# Stationary phase step of a high-pass/low-pass phase shifter

A switched phase shifter sends the signal through one of two T-networks. One is a low-pass network and the other a high-pass network. For a wanted phase step $\varphi$ with $0<\varphi<2\pi$, let each of the two series arms have the normalized reactance magnitude $x_0$ and the shunt arm the normalized susceptance magnitude $b_0$ at the centre frequency $f_0$, with

$$x_0=\tan\frac{\varphi}{4},\qquad b_0=\sin\frac{\varphi}{2}.$$

Then three statements hold:

1. Both networks are matched at $f_0$.
2. Their transmission phases differ by $\varphi$ at $f_0$.
3. The phase difference is an even function of $\ln(f/f_0)$, so its first derivative with respect to frequency vanishes at $f_0$.

The derivation also gives the second-order error and the reflection away from $f_0$.

## Premises and conventions

- Time dependence is $e^{+j\omega t}$. An inductor has reactance $+\omega L$ and a capacitor has reactance $-1/(\omega C)$.
- All inductors and capacitors are lossless, and their values do not depend on frequency.
- Both ports have the same real reference impedance $Z_0$. Impedances are divided by $Z_0$ and admittances are multiplied by $Z_0$.
- The switches are reflectionless and contribute the same transmission factor in both states. This factor cancels in the ratio of the two states and is set to 1.
- The phase step is $\Delta\varphi=\arg S_{21}^{H}-\arg S_{21}^{L}$, where $H$ marks the high-pass and $L$ the low-pass state.
- The frequency variables are $u=f/f_0$ and $t=\ln u$.

## Step 1: scattering parameters of a symmetric T

Let each series arm have impedance $jx$ and the shunt arm admittance $jb$, with $x$ and $b$ real and of either sign. The chain matrix, with the output current counted out of port 2, is the product of the three arms:

$$\begin{pmatrix}A&B\\C&D\end{pmatrix}=\begin{pmatrix}1&jx\\0&1\end{pmatrix}\begin{pmatrix}1&0\\jb&1\end{pmatrix}\begin{pmatrix}1&jx\\0&1\end{pmatrix}=\begin{pmatrix}1-xb&jx(2-xb)\\jb&1-xb\end{pmatrix}.$$

Terminate port 2 with the normalized impedance 1, so that $I_2=V_2$. Then $V_1=(A+B)V_2$ and $I_1=(C+D)V_2$. The incident wave at port 1 is $(V_1+I_1)/2$, the reflected wave is $(V_1-I_1)/2$, and the wave leaving port 2 is $V_2$. Hence

$$S_{21}=\frac{2}{A+B+C+D},\qquad S_{11}=\frac{A+B-C-D}{A+B+C+D}.$$

Inserting the matrix elements gives

$$S_{21}=\frac{1}{P+jQ},\qquad S_{11}=\frac{jG}{P+jQ},$$

with the three real quantities

$$P=1-xb,\qquad Q=x+\frac b2-\frac{x^2b}{2},\qquad G=x-\frac b2-\frac{x^2b}{2}.$$

They obey a useful identity. Since $Q-G=b$ and $Q+G=2x-x^2b$,

$$Q^2-G^2=2xb-x^2b^2=1-P^2,\qquad\text{so}\qquad P^2+Q^2=1+G^2.$$

This is power conservation, $|S_{11}|^2+|S_{21}|^2=1$. It also shows that $P$ and $Q$ never vanish together, so the phase of $S_{21}$ is defined at every frequency where $x$ and $b$ are finite.

## Step 2: match and phase at the centre frequency

The network is matched when $G=0$, which means

$$b=\frac{2x}{1+x^2}.$$

Write $x=\tan(\theta/2)$ with $-\pi<\theta<\pi$. Each real $x$ corresponds to one such $\theta$. The half-angle formulas give

$$b=\sin\theta,\qquad P=1-\frac{2x^2}{1+x^2}=\cos\theta,\qquad Q=G+b=\sin\theta.$$

Therefore a matched T has

$$S_{21}=\frac{1}{\cos\theta+j\sin\theta}=e^{-j\theta}.$$

The low-pass network has series inductors and a shunt capacitor, so $x$ and $b$ are positive. Choose $\theta=\theta_0>0$, and its phase is $-\theta_0$. The high-pass network has series capacitors and a shunt inductor, so $x$ and $b$ are negative. Choose $\theta=-\theta_0$, and its phase is $+\theta_0$. The phase step at $f_0$ is

$$\Delta\varphi(f_0)=\theta_0-(-\theta_0)=2\theta_0.$$

Setting $2\theta_0=\varphi$ gives $x_0=\tan(\varphi/4)$ and $b_0=\sin(\varphi/2)$. This proves statements 1 and 2.

## Step 3: the phase step is even in $\ln(f/f_0)$

Inductive reactance and capacitive susceptance grow in proportion to $f$. Capacitive reactance and inductive susceptance fall as $1/f$ in magnitude. The arms of the two networks are therefore

$$x_L=x_0u,\quad b_L=b_0u,\qquad x_H=-\frac{x_0}{u},\quad b_H=-\frac{b_0}{u}.$$

The high-pass values at $u$ are the negatives of the low-pass values at $1/u$. When $x$ and $b$ both change sign, $P$ stays the same and $Q$ changes sign. Consequently

$$S_{21}^{H}(u)=\left[S_{21}^{L}(1/u)\right]^*.$$

Let $\Theta(u)$ be the continuous argument of $P+jQ$ for the low-pass network, starting from $\Theta=0$ at $u=0$. The branch at $u=1$ needs a check. For $0<u\le1$,

$$Q=u\left[x_0+\frac{b_0}{2}-\frac{x_0^2b_0}{2}u^2\right]\ge u\,b_0>0,$$

because the bracket is smallest at $u=1$, where it equals $b_0$ by the matching condition. The point $P+jQ$ thus stays in the upper half-plane, and $\Theta(1)=\theta_0$ without an added multiple of $2\pi$.

The phases of the two states are $-\Theta(u)$ and $+\Theta(1/u)$. Their difference is

$$\boxed{\Delta\varphi(u)=\Theta(u)+\Theta(1/u)}$$

Replacing $u$ by $1/u$ exchanges the two terms. In terms of $t=\ln u$ this reads $\Delta\varphi(t)=\Delta\varphi(-t)$. An even differentiable function has zero slope at the origin, and

$$\frac{d\Delta\varphi}{df}=\frac1f\,\frac{d\Delta\varphi}{dt},$$

so $d\Delta\varphi/df=0$ at $f_0$. This proves statement 3.

## Step 4: the slopes that cancel

The symmetry argument does not tell how fast each path changes. To find out, eliminate $b_0=2x_0/(1+x_0^2)$ and write, for the low-pass network,

$$P=1-pu^2,\qquad Q=qu-ru^3,$$

$$p=\frac{2x_0^2}{1+x_0^2},\qquad q=\frac{x_0(2+x_0^2)}{1+x_0^2},\qquad r=\frac{x_0^3}{1+x_0^2}.$$

The mismatch quantity becomes $G=(x_0-b_0/2)u-ru^3$. Since $x_0-b_0/2=r$,

$$G=r\,u(1-u^2),\qquad W\equiv P^2+Q^2=1+r^2u^2(1-u^2)^2.$$

The derivative of an argument is $d\Theta=(P\,dQ-Q\,dP)/(P^2+Q^2)$. With $du/dt=u$,

$$\frac{d\Theta}{dt}=\frac{M}{W},\qquad M=(qu-3ru^3)(1-pu^2)+2pu^2(qu-ru^3).$$

Collecting powers of $u$ gives

$$M=qu+(pq-3r)u^3+pr\,u^5.$$

Inserting $p$, $q$ and $r$ gives

$$M=\frac{x_0}{(1+x_0^2)^2}\left[(2+3x_0^2+x_0^4)u+x_0^2(1-x_0^2)u^3+2x_0^4u^5\right].$$

At $u=1$ the bracket is $2(1+x_0^2)^2$ and $W=1$, so

$$\left.\frac{d\Theta}{dt}\right|_{t=0}=2x_0.$$

The low-pass phase $-\Theta(u)$ has slope $-2x_0$ per unit of $\ln f$. The high-pass phase $\Theta(1/u)$ has the same slope $-2x_0$. Both phases fall with frequency at $f_0$, at equal rates, and the difference is stationary.

### Why the phase is split equally

Matching alone would permit a low-pass phase $-\theta_1$ and a high-pass phase $+\theta_2$ with $\theta_1+\theta_2=\varphi$ and both angles between 0 and $\pi$. The slope result applies to each network with its own reactance, so

$$\left.\frac{d\Delta\varphi}{dt}\right|_{t=0}=2\tan\frac{\theta_1}{2}-2\tan\frac{\theta_2}{2}.$$

The tangent increases strictly on this interval of half-angles. The slope therefore vanishes if and only if $\theta_1=\theta_2=\varphi/2$. Within this family of matched networks, the equal split is the condition for a stationary phase step.

## Step 5: the second-order error

Differentiate $M/W$ once more. The factor $(1-u^2)^2$ has a double zero at $u=1$, so $dW/dt=0$ there. With $W=1$, what remains is

$$\kappa\equiv\left.\frac{d^2\Theta}{dt^2}\right|_{t=0}=\left.\frac{dM}{dt}\right|_{t=0}.$$

Each power $u^n$ contributes a factor $n$. The bracket becomes

$$(2+3x_0^2+x_0^4)+3x_0^2(1-x_0^2)+10x_0^4=2+6x_0^2+8x_0^4,$$

and hence

$$\kappa=\frac{2x_0(1+3x_0^2+4x_0^4)}{(1+x_0^2)^2}.$$

In the sum $\Theta(e^t)+\Theta(e^{-t})$ the odd powers of $t$ cancel and the even powers double. The quadratic term is $2\cdot\kappa t^2/2$, which gives

$$\boxed{\Delta\varphi=\varphi+\kappa\left(\ln\frac{f}{f_0}\right)^2+O(t^4)}$$

with $\kappa$ in radians. Since $x_0>0$, every factor in $\kappa$ is positive. The phase step has a local minimum at $f_0$, and a small detuning in either direction increases it.

$f/f_0$ varies along the logarithmic axis of the plot, which compares the full phase step $\Theta(u)+\Theta(1/u)$ with the quadratic formula for a fixed design step $\varphi$ = 45°. Both curves are symmetric about their minimum at $f_0$. They nearly coincide around the centre, while towards the edges the full phase step rises above the quadratic formula.

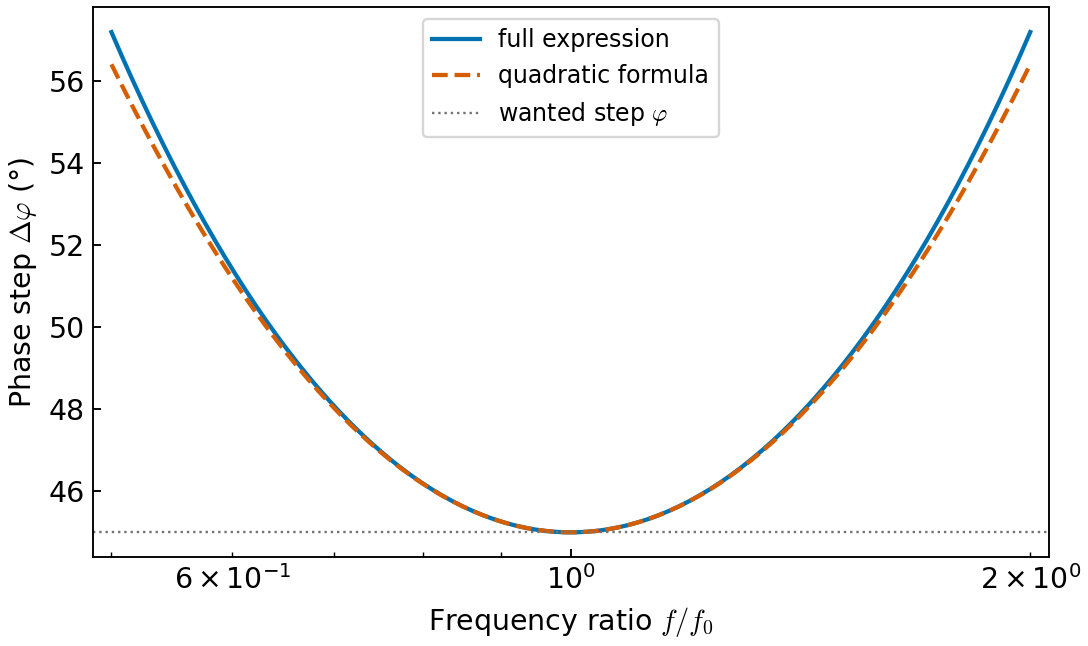

### Centring the error in a band

The one-sided error can be shared between the centre and the edges of a band $|t|\le T$. Design the networks for the slightly smaller angle

$$\varphi'=\varphi-\tfrac12\kappa T^2.$$

Because $\kappa$ is a smooth function of the design angle, replacing $\varphi$ by $\varphi'$ changes $\kappa$ by a term of order $T^2$. The deviation from the wanted step is then

$$\Delta\varphi-\varphi=\kappa\left(t^2-\tfrac12T^2\right)+O(T^4).$$

To second order it runs from $-\kappa T^2/2$ at the centre to $+\kappa T^2/2$ at the edges.

## Step 6: reflection and amplitude difference

From $|S_{11}|^2=G^2/(1+G^2)$, the reflection of the low-pass state follows from $G=ru(1-u^2)$. For the high-pass state, replace $u$ by $1/u$. Near $f_0$, $u(1-u^2)=-2t+O(t^2)$, so both states have $|S_{11}|=2r|t|+O(t^2)$.

To compare the transmitted powers, write $u(1-u^2)=-2e^{2t}\sinh t$. Then

$$W_L=1+4r^2e^{4t}\sinh^2t,\qquad W_H=1+4r^2e^{-4t}\sinh^2t,$$

$$|S_{21}^{L}|^2-|S_{21}^{H}|^2=\frac1{W_L}-\frac1{W_H}=-\frac{8r^2\sinh^2t\,\sinh4t}{W_LW_H}.$$

For small $t$ the right side starts with $-32r^2t^3$. The power difference between the states is thus of third order in the detuning.

## Illustration: a 45° bit at 60 GHz

Consider a model of a phase-shifter bit for a SiGe BiCMOS circuit, with the lossless elements and ideal switches of the premises. The centre frequency is 60 GHz, the phase step is 45°, and the reference impedance is an assumed 50 Ω. The design equations give

$$x_0=\tan\frac{\varphi}{4},\qquad b_0=\sin\frac{\varphi}{2},$$

with the values $x_0$ = 0.1989 and $b_0$ = 0.3827. With $\omega_0=2\pi f_0$, removing the normalization gives the elements:

| Network | Series arms, each | Shunt arm |
|---|---|---|
| Low-pass | $L=Z_0x_0/\omega_0$ = 26.4 pH | $C=b_0/(\omega_0Z_0)$ = 20.3 fF |
| High-pass | $C=1/(\omega_0Z_0x_0)$ = 267 fF | $L=Z_0/(\omega_0b_0)$ = 347 pH |

Now evaluate the full expressions for $\Theta$ and $G$ at 54 GHz and 66 GHz. At these frequencies $P>0$ in both states, so $\Theta=\arctan(Q/P)$.

| $f$ (GHz) | Low-pass phase (°) | High-pass phase (°) | $\Delta\varphi$ (°) | $\lvert S_{11}\rvert$ low-pass | $\lvert S_{11}\rvert$ high-pass |
|---|---|---|---|---|---|
| 54 | -20.225 | 25.039 | 45.264 | 0.00129 | 0.00197 |
| 60 | -22.500 | 22.500 | 45.000 | 0 | 0 |
| 66 | -24.784 | 20.432 | 45.216 | 0.00175 | 0.00119 |

The curvature is $\kappa$ = 0.4141 rad. The quadratic formula predicts an excess phase step of 0.263° at 54 GHz and 0.216° at 66 GHz. The full expressions give 0.264° and 0.216°.

Between 60 GHz and 66 GHz the low-pass phase falls by 2.284° and the high-pass phase by 2.068°. The phase step changes by the difference of these two amounts, 0.216°.